\section*{Unbonded length of two stuck capacitor pillars}

Two capacitor pillars that have stuck together along their upper parts stay apart over a length $s$ above the base. This page calculates $s$ twice. \textbf{The first attempt is wrong}: it gives each pillar the shape of a cantilever with a free tip, and its $s$ is too short by a factor $\sqrt{2}$. The mended derivation gives $s^4=9EIg^2/w$, where $EI$ is the bending stiffness of one pillar, $g$ the gap and $w$ the adhesion energy per length of contact.

\subsection*{Model and conventions}

Both calculations start from the same premises.

\begin{itemize}
\item Two identical pillars of height $L$ are clamped upright in a rigid base. The coordinate $x$ runs upward from the base, and a prime on the deflection denotes $d/dx$. The gap $g$ is the distance between the facing surfaces of the undeformed pillars.
\item The pillars deform as mirror images. Each deflects by $y(x)$ toward the other, so the local gap is $g-2y$, and contact means $y=\delta$ with $\delta=g/2$.
\item Each pillar is a linearly elastic Euler--Bernoulli beam: slender, with small slopes, no shear deformation and no axial load. Its bending moment is $M=EIy''$, where $E$ is Young's modulus along the axis and $I$ the second moment of the cross-section.
\item The pillars are dry and uncharged, and no force acts across an open gap. Contact lowers the energy by $w$ per unit length, counted once for the pair. The edge of the contact can move reversibly in either direction.
\item In the \emph{parallel-contact state} the pillars are apart for $0\le x<a$ and stuck for $a\le x\le L$, where $y=\delta$ throughout. We write $a$ for a trial position of the contact edge and $s$ for its equilibrium value.
\end{itemize}

The stuck part is straight and stores no bending energy. The bending energy of one pillar is therefore
\begin{equation}
u(a)=\frac{EI}{2}\int_0^a (y'')^2\,dx ,
\label{eq:u}
\end{equation}
and the energy of the pair, measured from two straight, separate pillars, is
\begin{equation}
U(a)=2u(a)-w\,(L-a).
\label{eq:U}
\end{equation}
The open part carries no distributed load, so it obeys $y''''=0$ and $y$ is a cubic. The clamp and the contact supply three of the four conditions that fix it:
\begin{equation}
y(0)=0,\qquad y'(0)=0,\qquad y(a)=\delta .
\label{eq:three}
\end{equation}
The two calculations differ in the fourth condition. In both we use the scaled height $\xi=x/a$.

\subsection*{The setting}

We take silicon pillars of circular section, with diameter $d=40$~nm, gap $g=40$~nm and a given adhesion energy $w=1$~nJ/m. For a circle $I=\pi d^4/64$. We assume that the pillar axis is a cube axis, $[100]$, and that the elastic constants of the bulk crystal apply. Under a stress along this axis alone, the vanishing of the transverse stresses makes each transverse strain $-C_{12}/(C_{11}+C_{12})$ times the axial strain, so that
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .
\label{eq:E}
\end{equation}
The compiled values $C_{11}=165.64$~GPa and $C_{12}=63.94$~GPa (Oses 2018) give $E=130$~GPa and $EI=16.3$~nN\,$\mu$m$^2$. To compare predictions we use two assumed heights, $L_1=600$~nm and $L_2=1000$~nm. All numbers below belong to this model.

\subsection*{The wrong attempt}

\textbf{This calculation is wrong; its equations are marked W.} It reasons that the open part of each pillar is a cantilever of length $a$, pulled sideways through the distance $\delta$ by a point force at its end. The end of such a cantilever carries no bending moment, so the fourth condition is taken to be
\begin{equation}
y''(a)=0 .
\tag{W1}\label{eq:W1}
\end{equation}
The cubic that satisfies \eqref{eq:three} and \eqref{eq:W1} is the free-tip shape
\begin{equation}
y_{\mathrm W}=\frac{\delta}{2}\left(3\xi^2-\xi^3\right),
\qquad
y_{\mathrm W}''=\frac{3\delta}{a^2}\,(1-\xi).
\tag{W2}\label{eq:W2}
\end{equation}
Since $(1-\xi)^2$ integrates to $1/3$ between 0 and 1, equation \eqref{eq:u} gives
\begin{equation}
u_{\mathrm W}=\frac{3EI\delta^2}{2a^3},
\qquad
U_{\mathrm W}=\frac{3EIg^2}{4a^3}-w\,(L-a).
\tag{W3}\label{eq:W3}
\end{equation}
Setting $dU_{\mathrm W}/da=w-9EIg^2/(4a^4)$ to zero yields the wrong answer
\begin{equation}
s_{\mathrm W}^4=\frac{9EIg^2}{4w}
\qquad\text{(wrong)}.
\tag{W4}\label{eq:W4}
\end{equation}
In our setting $s_{\mathrm W}=492$~nm. The attempt thus predicts that both the shorter and the taller pair can remain stuck, since both heights exceed $s_{\mathrm W}$.

\subsection*{The symptom: a kink at the contact edge}

A check of dimensions does not expose the error. The stiffness $EI$ is a force times a squared length and $w$ is a force, so the right side of \eqref{eq:W4} is a fourth power of length, as required. The error shows when we compare the slopes on the two sides of the contact edge. Just below the edge, \eqref{eq:W2} gives
\begin{equation}
\theta_{\mathrm W}=y_{\mathrm W}'(a)=\frac{3\delta}{2a}=\frac{3g}{4a},
\label{eq:kink}
\end{equation}
which is 0.0609 at $a=s_{\mathrm W}$. Just above the edge $y$ is the constant $\delta$, and the slope is zero. The two pieces of the pillar meet at an angle, and there are two ways to read this.

Suppose first that the pillar keeps its slope above the edge, as the unloaded extension of a cantilever would. The local gap there is
\begin{equation}
g-2y=-2\theta_{\mathrm W}\,(x-a),
\label{eq:overlap}
\end{equation}
which is negative: the pillars pass into each other. For the height $L_2$ the gap at the tips would be $-61.8$~nm, larger in magnitude than the pillar diameter.

Suppose instead that the pillar turns from the slope $\theta_{\mathrm W}$ to zero within a short length $\ell$. The integral of $y''$ over that length is $-\theta_{\mathrm W}$, and the Cauchy--Schwarz inequality gives $\theta_{\mathrm W}^2\le\ell\int (y'')^2dx$. The energy of the turn therefore obeys
\begin{equation}
u_{\mathrm{turn}}\ge\frac{EI\,\theta_{\mathrm W}^2}{2\ell}
=\frac{3a}{4\ell}\,u_{\mathrm W}.
\label{eq:turn}
\end{equation}
A turn confined to $\ell=a/10$ costs at least $15/2$ times the whole bending energy that the attempt counted, and the cost grows without bound as $\ell\to0$. Equation \eqref{eq:W3} charges nothing for it. The attempt has collected the adhesion energy of a parallel contact without paying for the bending that makes the pillars parallel.

\subsection*{The faulty line}

The faulty line is \eqref{eq:W1}; the later steps follow correctly from it. To see what it assumes, leave the end slope $\theta=y'(a)$ open. The cubic that satisfies \eqref{eq:three} and has this slope is
\begin{equation}
y=\delta\left(3\xi^2-2\xi^3\right)+a\theta\left(\xi^3-\xi^2\right).
\label{eq:general}
\end{equation}
Inserting it in \eqref{eq:u} and completing the square gives
\begin{equation}
u=\frac{2EI}{a^3}\left(3\delta^2-3\delta a\theta+a^2\theta^2\right)
=\frac{3EI\delta^2}{2a^3}+\frac{2EI}{a}\left(\theta-\theta_{\mathrm W}\right)^2 .
\label{eq:utheta}
\end{equation}
The derivative with respect to the end slope is the end moment:
\begin{equation}
\frac{\partial u}{\partial\theta}=\frac{EI}{a^2}\,(4a\theta-6\delta)=EIy''(a).
\label{eq:conjugate}
\end{equation}
Condition \eqref{eq:W1} thus says that the end is free to rotate to the slope of least energy, $\theta=\theta_{\mathrm W}$. At the edge of a parallel contact it has no such freedom. By \eqref{eq:turn} a jump in slope costs infinite energy, so the slope is continuous, and the stuck part fixes its value at zero. The last term of \eqref{eq:utheta} then equals $9EI\delta^2/(2a^3)$. This is the energy that the attempt left out, and it is three times the energy that it kept.

\subsection*{The mended derivation}

Replace \eqref{eq:W1} by the condition of zero slope,
\begin{equation}
y'(a)=0 .
\label{eq:slope}
\end{equation}
Equation \eqref{eq:general} with $\theta=0$ gives an S-shaped curve,
\begin{equation}
y=\delta\left(3\xi^2-2\xi^3\right),
\qquad
y''=\frac{6\delta}{a^2}\,(1-2\xi).
\label{eq:shape}
\end{equation}
It joins the stuck part without a kink. Its local gap, $g-2y=g(1-\xi)^2(1+2\xi)$, is positive for $0\le\xi<1$, so the pillars do not overlap. Both forms of the symptom have gone.

Since $(1-2\xi)^2$ integrates to $1/3$ between 0 and 1, the energies are
\begin{equation}
u=\frac{6EI\delta^2}{a^3},
\qquad
U(a)=\frac{3EIg^2}{a^3}-w\,(L-a).
\label{eq:Uright}
\end{equation}
Define the peeling force $G$ as the bending energy that the pair releases per unit length of upward motion of the edge:
\begin{equation}
G(a)=-\frac{d(2u)}{da}=\frac{9EIg^2}{a^4},
\qquad
\frac{dU}{da}=w-G(a).
\label{eq:G}
\end{equation}
Where $G>w$, the energy falls as the edge moves up and the contact peels. Where $G<w$, it falls as the edge moves down and the contact grows. Equilibrium requires $G(s)=w$, which gives the result
\begin{equation}
\boxed{\,s^4=\frac{9EIg^2}{w}\,}
\label{eq:result}
\end{equation}
The second derivative $d^2U/da^2=36EIg^2/a^5$ is positive, so this is the single minimum of $U(a)$. The height $L$ does not enter $s$: added height goes into the stuck part.

The edge moment follows from \eqref{eq:shape} as $M(a)=-3EIg/a^2$. Comparison with \eqref{eq:G} shows that
\begin{equation}
G=\frac{M(a)^2}{EI},
\qquad\text{so that}\qquad
|M(s)|=\sqrt{EI\,w}.
\label{eq:moment}
\end{equation}
For any $w>0$ the edge of a parallel contact in equilibrium carries a nonzero moment, which is the quantity that \eqref{eq:W1} set to zero.

\subsection*{Which pillars can remain stuck}

The edge has to lie on the pillar, so $a\le L$. With \eqref{eq:result}, the derivative of the energy and its value at the minimum become
\begin{equation}
\frac{dU}{da}=w\left(1-\frac{s^4}{a^4}\right),
\qquad
U(s)=w\left(\frac{4s}{3}-L\right).
\label{eq:ranges}
\end{equation}
Three ranges of height follow.

\begin{itemize}
\item For $L<s$ the derivative is negative at every allowed $a$, and the contact peels until its length is zero. Pillars shorter than $s$ cannot remain stuck in the parallel-contact state after drying. Tips that touch at an angle form a different state, which lies outside the premises of \eqref{eq:Uright}.
\item For $s<L<4s/3$ the minimum lies on the pillar, but $U(s)>0$. The parallel contact is metastable: it resists small displacements of its edge, although the separated pillars have the lower energy.
\item For $L>4s/3$ we have $U(s)<0$, and the stuck pair has a lower energy than the separated pair. We call $4s/3$ the break-even height.
\end{itemize}

The same steps applied to \eqref{eq:W3} give these three ranges with $s_{\mathrm W}$ in place of $s$, so the slip shifts both boundaries.

\subsection*{Size of the error}

At a given $a$ the attempt counts one quarter of the bending energy. Dividing \eqref{eq:W4} by \eqref{eq:result} and taking the fourth root gives
\begin{equation}
\frac{s_{\mathrm W}}{s}=\left(\frac14\right)^{1/4}=\frac{1}{\sqrt2}.
\label{eq:ratio}
\end{equation}
The wrong length is too short by 29.3\,\%, whatever the values of $EI$, $g$ and $w$. A test of how the length scales with these three quantities therefore cannot tell the two formulas apart.

The plot below shows the peeling force $G(a)$ and the attempt's value $G/4$ for the silicon pillars, with $EI=16.3$~nN\,$\mu$m$^2$ and $g=40$~nm. On the logarithmic axis the two curves have the same shape, and the missing bending energy only shifts the wrong one downward. It therefore falls to the horizontal line $w=1$~nJ/m too early, at $s_{\mathrm W}=492$~nm, where the true peeling force is still $4w$ and drives the edge on toward $s=696$~nm.

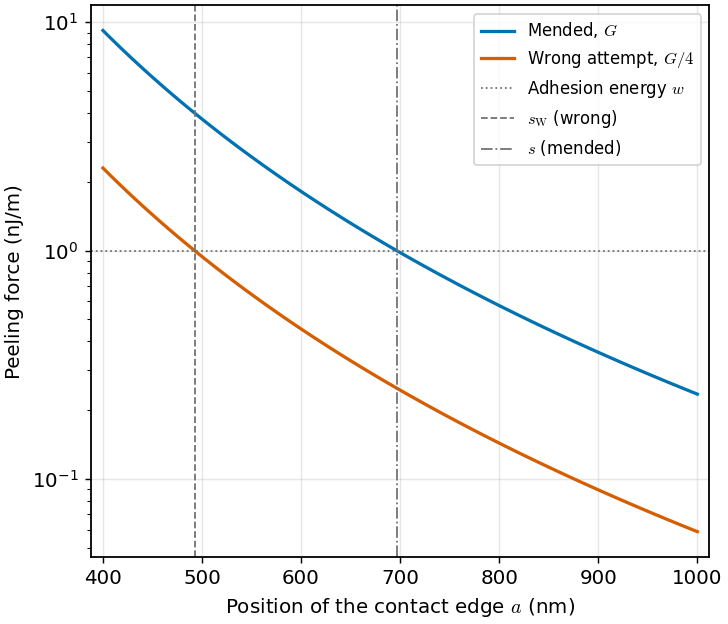

For the silicon pillars the mended result is $s=696$~nm, and the attempt falls short of it by 204~nm. The beam premises are applied here at a slenderness $s/d=17.4$ and a largest slope $3g/(4s)=0.0431$, reached halfway up the open part. The table compares the two calculations, each at its own equilibrium.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Unbonded length (nm) & 492 & 696 \\
Break-even height (nm) & 657 & 929 \\
Slope just below the edge & 0.0609 & 0 \\
Magnitude of edge moment (nN\,$\mu$m) & 0 & 4.04 \\
Contact length for $L_1$ (nm) & 108 & no parallel contact \\
Contact length for $L_2$ (nm) & 508 & 304 \\
\hline
\end{tabular}
\end{center}

For the taller pair both calculations predict a stuck state of lower energy than the separated one, but the attempt overstates the contact length by 67.2\,\%. For every height between $s_{\mathrm W}$ and $s$ the verdict itself is wrong, and the shorter pair lies in this range. Its peeling force is smallest when the edge reaches the tips, and even there $G(L_1)=1.82\,w$. The contact that the attempt predicts for this pair peels away completely.

The error is larger when the formula is used backward, to obtain the adhesion energy from an observed unbonded length, because the fourth root no longer reduces it. Given the length $s=696$~nm, equation \eqref{eq:W4} returns 0.25~nJ/m, one quarter of the 1~nJ/m that produced that length.